## H₂ and D₂ desorption from a monohydride Si(111) model

### Problem

Two neighbouring Si–H units on a monohydride-terminated Si(111) surface lose their hydrogen atoms together as H₂. The same reaction with deuterium on both sites gives D₂. Let $k_H$ and $k_D$ be the first-order rate constants of such a pair at $T$ = 800 K.

The pair is described by a harmonic model. Each hydrogen atom $i=1,2$ has a displacement $z_i$ along the surface normal, $x_i$ along the line that joins the two sites, and $y_i$ perpendicular to both. The silicon atom below it has a normal displacement $s_i$. All other silicon coordinates are held fixed. With the combinations

$$q_\pm=\frac{q_1\pm q_2}{\sqrt2},\qquad q=x,y,z,s,$$

the potential near the reactant minimum is

$$V_R=\frac12\sum_{\pm}\left[\kappa_1(z_\pm-s_\pm)^2+\kappa_a s_\pm^2+\kappa_b(x_\pm^2+y_\pm^2)\right],$$

and near the saddle point it is

$$V_S=V_0+\frac12\Big[-\kappa_c(z_+-s_+)^2+\kappa_2(z_--s_-)^2+\kappa_a(s_+^2+s_-^2)+\kappa_x x_-^2+\kappa_s(x_+^2+y_+^2+y_-^2)\Big].$$

Displacements are measured from the respective stationary point. All force constants are assumed parameters of the model:

| Force constant | Motion | Assumed value (N/m) |
|---|---|---|
| $\kappa_1$ | Si–H stretch, reactant | 250 |
| $\kappa_a$ | silicon against the fixed lattice | 200 |
| $\kappa_b$ | Si–H bend, reactant | 24 |
| $\kappa_c$ | magnitude of the negative curvature, saddle | 40 |
| $\kappa_2$ | opposed normal motion, saddle | 60 |
| $\kappa_x$ | H–H relative motion, saddle | 100 |
| $\kappa_s$ | three remaining lateral motions, saddle | 16 |

The masses are $m_H$ = 1.00783 amu, $m_D$ = 2.0141 amu and $M$ = 27.9769 amu for silicon.

**(a)** Derive the high-temperature limit of $k_H/k_D$ in harmonic transition-state theory without tunnelling, and find its bounds.

**(b)** Derive the first quantum correction to $\ln(k_H/k_D)$.

**(c)** Evaluate the ratio for the model and compare it with the full harmonic result.

**(d)** Find how the first correction changes when tunnelling through a parabolic barrier is included.

### Conventions and premises

Frequencies $\nu$ are ordinary frequencies, and $\lambda=(2\pi\nu)^2$ is an eigenvalue of the mass-weighted force-constant matrix. At the saddle point one eigenvalue is negative. Its frequency is $i\nu^\ddagger$, with $\nu^\ddagger>0$ denoting the magnitude. The reduced frequency is $u=h\nu/(k_BT)$.

The potential is the same for both isotopes. The force constants are independent of temperature. Factors for nuclear spin and for equivalent saddle points are taken to be the same in the two rate expressions after division by the reactant partition function, so they cancel in the ratio. The transmission coefficient is 1 in parts (a) to (c).

### Solution

#### (a) The classical limit

A harmonic mode with energies measured from the bottom of its potential has the partition function

$$Q(u)=\sum_{n=0}^{\infty}e^{-(n+1/2)u}=\frac{1}{2\sinh(u/2)}.$$

The reactant has $N$ real modes. The saddle point has $N-1$ real modes and one imaginary mode. Transition-state theory gives

$$k=\frac{k_BT}{h}\,e^{-V_0/k_BT}\,
\frac{\prod_{j=1}^{N}2\sinh(u_j/2)}{\prod_{j=1}^{N-1}2\sinh(u_j^S/2)},$$

where $u_j^S$ belongs to a real saddle mode. The zero-point energies are contained in the hyperbolic sines, so $V_0$ is the isotope-independent difference between the two stationary points of the potential. It cancels in the ratio:

$$\frac{k_H}{k_D}=\prod_{j=1}^{N}\frac{\sinh(u_{j,H}/2)}{\sinh(u_{j,D}/2)}
\prod_{j=1}^{N-1}\frac{\sinh(u_{j,D}^S/2)}{\sinh(u_{j,H}^S/2)}.$$

As $T\to\infty$, each $u$ tends to zero and $\sinh(u/2)\to u/2$. The factors $h/k_BT$ cancel between the isotopes, which leaves

$$\frac{k_H}{k_D}\to\prod_{j=1}^{N}\frac{\nu_{j,H}}{\nu_{j,D}}
\prod_{j=1}^{N-1}\frac{\nu_{j,D}^S}{\nu_{j,H}^S}.$$

The remaining products are linked by a determinant. Let $\mathbf K$ be the force-constant matrix at a stationary point and $\mathbf M$ the diagonal mass matrix. The product of all eigenvalues is $\det\mathbf K/\det\mathbf M$. Since $\mathbf K$ is isotope-independent,

$$\prod_{\text{all modes}}\frac{\lambda_H}{\lambda_D}=\frac{\det\mathbf M_D}{\det\mathbf M_H}.$$

The right-hand side is the same at the minimum and at the saddle point. Equating the two products and taking the positive square root gives

$$\prod_{j=1}^{N}\frac{\nu_{j,H}}{\nu_{j,D}}=
\frac{\nu_H^\ddagger}{\nu_D^\ddagger}\prod_{j=1}^{N-1}\frac{\nu_{j,H}^S}{\nu_{j,D}^S}.$$

The classical limit is therefore

$$\boxed{\lim_{T\to\infty}\frac{k_H}{k_D}=\frac{\nu_H^\ddagger}{\nu_D^\ddagger}}.$$

Its bounds follow from the variational principle for the lowest eigenvalue. Write $\Lambda=(2\pi\nu^\ddagger)^2$ for the magnitude of the negative eigenvalue. Then

$$\Lambda=\max_{\mathbf v\ne0}\frac{-\mathbf v^T\mathbf K\mathbf v}{\mathbf v^T\mathbf M\mathbf v}.$$

Let $r=m_D/m_H$. Hydrogen coordinates gain the factor $r>1$ in mass on deuteration, and silicon coordinates keep their mass. Hence every vector obeys

$$\mathbf v^T\mathbf M_H\mathbf v\le\mathbf v^T\mathbf M_D\mathbf v\le r\,\mathbf v^T\mathbf M_H\mathbf v.$$

For vectors with a positive numerator, these inequalities order the quotients and therefore their maxima: $\Lambda_D\le\Lambda_H\le r\Lambda_D$. The result is

$$1\le\frac{\nu_H^\ddagger}{\nu_D^\ddagger}\le\sqrt{\frac{m_D}{m_H}}.$$

For the given masses the upper bound is 1.4137, which is below $\sqrt2$.

#### (b) The first quantum correction

Separate the classical part of each hyperbolic sine by defining

$$\phi(u)=\ln\frac{\sinh(u/2)}{u/2}.$$

The product rule from part (a) then gives, at any temperature,

$$\ln\frac{k_H}{k_D}=\ln\frac{\nu_H^\ddagger}{\nu_D^\ddagger}
+\sum_{j=1}^{N}[\phi(u_{j,H})-\phi(u_{j,D})]
-\sum_{j=1}^{N-1}[\phi(u_{j,H}^S)-\phi(u_{j,D}^S)].$$

The product representation of the hyperbolic sine yields

$$\phi(u)=\sum_{n=1}^{\infty}\ln\left(1+\frac{u^2}{4\pi^2n^2}\right).$$

For $u<2\pi$ each logarithm can be expanded. With $\sum n^{-2}=\pi^2/6$ and $\sum n^{-4}=\pi^4/90$,

$$\phi(u)=\frac{u^2}{24}-\frac{u^4}{2880}+O(u^6).$$

Substitution of the quadratic term gives

$$\boxed{\ln\frac{k_H}{k_D}=\ln\frac{\nu_H^\ddagger}{\nu_D^\ddagger}
+\frac{1}{24}\left(\frac{h}{k_BT}\right)^2B+O(T^{-4})},$$

$$B=\sum_{j=1}^{N}(\nu_{j,H}^2-\nu_{j,D}^2)
-\sum_{j=1}^{N-1}\left[(\nu_{j,H}^S)^2-(\nu_{j,D}^S)^2\right].$$

The reactant sum enters with a positive sign and the sum over real saddle modes with a negative sign.

The sums can be evaluated without finding every frequency. The trace of the mass-weighted matrix is the sum of its eigenvalues, and its diagonal elements are $K_{ii}/m_i$. Silicon terms cancel between the isotopes. Let $S_R$ and $S_S$ be the sums of $K_{ii}$ over the six hydrogen coordinates at the minimum and at the saddle point. At the minimum,

$$\sum_{j=1}^{N}(\nu_{j,H}^2-\nu_{j,D}^2)=\frac{S_R}{4\pi^2}\left(\frac1{m_H}-\frac1{m_D}\right).$$

At the saddle point the trace also contains $-(2\pi\nu^\ddagger)^2$. The sum over real modes is obtained by adding this magnitude back:

$$\sum_{j=1}^{N-1}\left[(\nu_{j,H}^S)^2-(\nu_{j,D}^S)^2\right]
=\frac{S_S}{4\pi^2}\left(\frac1{m_H}-\frac1{m_D}\right)
+(\nu_H^\ddagger)^2-(\nu_D^\ddagger)^2.$$

Thus

$$B=\frac{S_R-S_S}{4\pi^2}\left(\frac1{m_H}-\frac1{m_D}\right)
-\left[(\nu_H^\ddagger)^2-(\nu_D^\ddagger)^2\right].$$

#### (c) Numerical evaluation

**Frequencies.** The model has $N=8$ coordinates. Each pair $(z_\pm,s_\pm)$ forms a two-by-two block, and the other four coordinates are uncoupled. For a hydrogen isotope of mass $m$ and a spring constant $\kappa$ between $z$ and $s$, the mass-weighted block is

$$\mathbf W=\begin{pmatrix}\kappa/m&-\kappa/\sqrt{mM}\\
-\kappa/\sqrt{mM}&(\kappa+\kappa_a)/M\end{pmatrix}.$$

Its trace and determinant are

$$t=\frac{\kappa}{m}+\frac{\kappa+\kappa_a}{M},\qquad d=\frac{\kappa\kappa_a}{mM},$$

so its eigenvalues are

$$\lambda=\frac{t\pm\sqrt{t^2-4d}}2.$$

In the reactant, $\kappa=\kappa_1$ in both blocks. At the saddle point, $\kappa=-\kappa_c$ in the plus block and $\kappa=\kappa_2$ in the minus block. The determinant of the plus block is negative, which gives one imaginary and one real frequency. An uncoupled coordinate has $\lambda=\kappa/m$.

The wavenumbers $\nu/c=\sqrt{|\lambda|}/(2\pi c)$ are:

| Mode | Number | H (cm⁻¹) | D (cm⁻¹) |
|---|---|---|---|
| Reactant, upper block mode | 2 | 2090 | 1510 |
| Reactant, lower block mode | 2 | 342 | 336 |
| Reactant, bend | 4 | 636 | 450 |
| Saddle, imaginary (magnitude) | 1 | 833 | 596 |
| Saddle, real mode of plus block | 1 | 343 | 339 |
| Saddle, upper mode of minus block | 1 | 1030 | 743 |
| Saddle, lower mode of minus block | 1 | 341 | 333 |
| Saddle, H–H relative motion | 1 | 1300 | 918 |
| Saddle, other lateral motions | 3 | 519 | 367 |

**Classical limit.** The ratio of the imaginary frequencies is

$\nu_H^\ddagger/\nu_D^\ddagger$ = 1.398.

It lies strictly between the bounds of part (a), because silicon takes part in the unstable motion.

**First correction.** The hydrogen diagonal sums are

$$S_R=2\kappa_1+4\kappa_b,\qquad S_S=-\kappa_c+\kappa_2+\kappa_x+3\kappa_s.$$

They have the values $S_R$ = 596 N/m and $S_S$ = 168 N/m. The force-constant part of $B$ is

$$B_K=\frac{S_R-S_S}{4\pi^2}\left(\frac1{m_H}-\frac1{m_D}\right),$$

with the value 3.237 × 10²⁷ s⁻². The difference $(\nu_H^\ddagger)^2-(\nu_D^\ddagger)^2$ is 3.048 × 10²⁶ s⁻². Subtraction gives $B$ = 2.932 × 10²⁷ s⁻².

At 800 K the thermal time is $h/(k_BT)$ = 5.999 × 10⁻¹⁴ s. Its square times $B$ is dimensionless, and the correction to the logarithm is

$\dfrac{1}{24}\left(\dfrac{h}{k_BT}\right)^2B$ = 0.4396.

The rate ratio through first order is consequently

$\left(\dfrac{k_H}{k_D}\right)_{1}=\dfrac{\nu_H^\ddagger}{\nu_D^\ddagger}\exp\left[\dfrac{1}{24}\left(\dfrac{h}{k_BT}\right)^2B\right]$ = 2.17.

**Comparison with the full harmonic ratio.** The largest reduced frequency is that of the upper reactant mode with hydrogen, $u$ = 3.76. It is below $2\pi$, so the expansion of $\phi$ converges for every mode of the model. Inserting all frequencies into the product of hyperbolic sines gives

$k_H/k_D$ = 2.02.

The first-order result is larger by 7.4 percent. The next term of the expansion is

$$C_4=-\frac{1}{2880}\left\{\sum_{j=1}^{N}(u_{j,H}^4-u_{j,D}^4)
-\sum_{j=1}^{N-1}\left[(u_{j,H}^S)^4-(u_{j,D}^S)^4\right]\right\}.$$

Here $C_4$ = −0.0917. Including it lowers the estimate to 1.98. The full harmonic ratio lies between this value and the first-order value.

The approach to the classical limit is seen by raising $T$ in the formulas while the model's force constants stay fixed:

| $T$ (K) | Classical limit | Through first correction | Full harmonic ratio |
|---|---|---|---|
| 800 | 1.40 | 2.17 | 2.02 |
| 1600 | 1.40 | 1.56 | 1.55 |
| 3200 | 1.40 | 1.44 | 1.44 |

Doubling $T$ divides the first correction to the logarithm by 4 and the term $C_4$ by 16.

$k_H/k_D$ without tunnelling is plotted against temperature, with the force constants and masses of the model held fixed. The first-order curve lies above the full harmonic ratio and the curve that includes $C_4$ lies below it, with both gaps widening on cooling. As $T$ rises, the three curves merge and approach the classical limit from above.

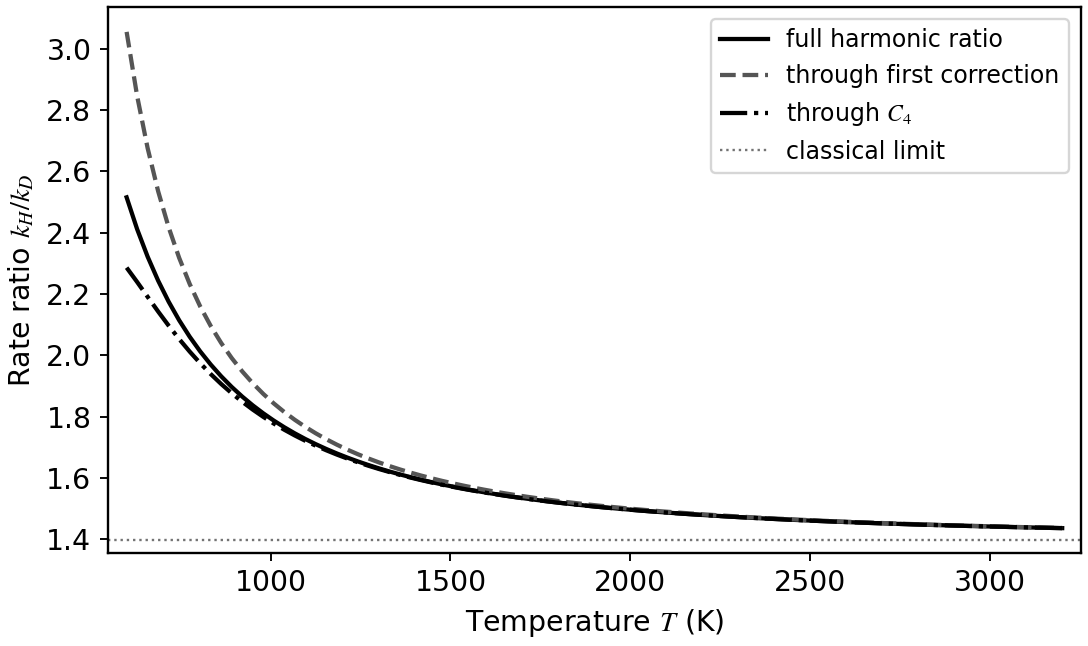

#### (d) The leading tunnelling term

Treat the reaction coordinate as separable, with a parabolic barrier of imaginary frequency $i\nu^\ddagger$. With energy $E$ measured from the barrier top, the transmission probability is

$$P(E)=\frac{1}{1+\exp[-2\pi E/(h\nu^\ddagger)]}.$$

Thermal averaging relative to classical passage over the barrier gives, for $u^\ddagger=h\nu^\ddagger/(k_BT)<2\pi$,

$$\Gamma=\frac{1}{k_BT}\int_{-\infty}^{\infty}P(E)e^{-E/k_BT}\,dE
=\frac{u^\ddagger/2}{\sin(u^\ddagger/2)}.$$

Its logarithm begins with $(u^\ddagger)^2/24$. Multiplying each rate by its $\Gamma$ therefore adds

$$\frac1{24}\left(\frac{h}{k_BT}\right)^2
\left[(\nu_H^\ddagger)^2-(\nu_D^\ddagger)^2\right]$$

to the logarithm of the ratio. This cancels the imaginary-frequency term in $B$, and the first correction becomes

$$\frac1{24}\left(\frac{h}{k_BT}\right)^2B_K
=\frac{1}{24}\left(\frac{\hbar}{k_BT}\right)^2(S_R-S_S)\left(\frac1{m_H}-\frac1{m_D}\right).$$

The silicon mass has dropped out of this correction, though it still enters the classical ratio $\nu_H^\ddagger/\nu_D^\ddagger$.

For the model, tunnelling raises the first correction from 0.4396 to 0.4853. The ratio through first order becomes 2.27. With the complete factors $\Gamma_H$ and $\Gamma_D$, the full harmonic ratio becomes 2.12.

### Result

At 800 K the assumed force-constant model gives $k_H/k_D$ = 2.17 through the first quantum correction without tunnelling. Its classical limit is 1.40, and its full harmonic ratio without tunnelling is 2.02.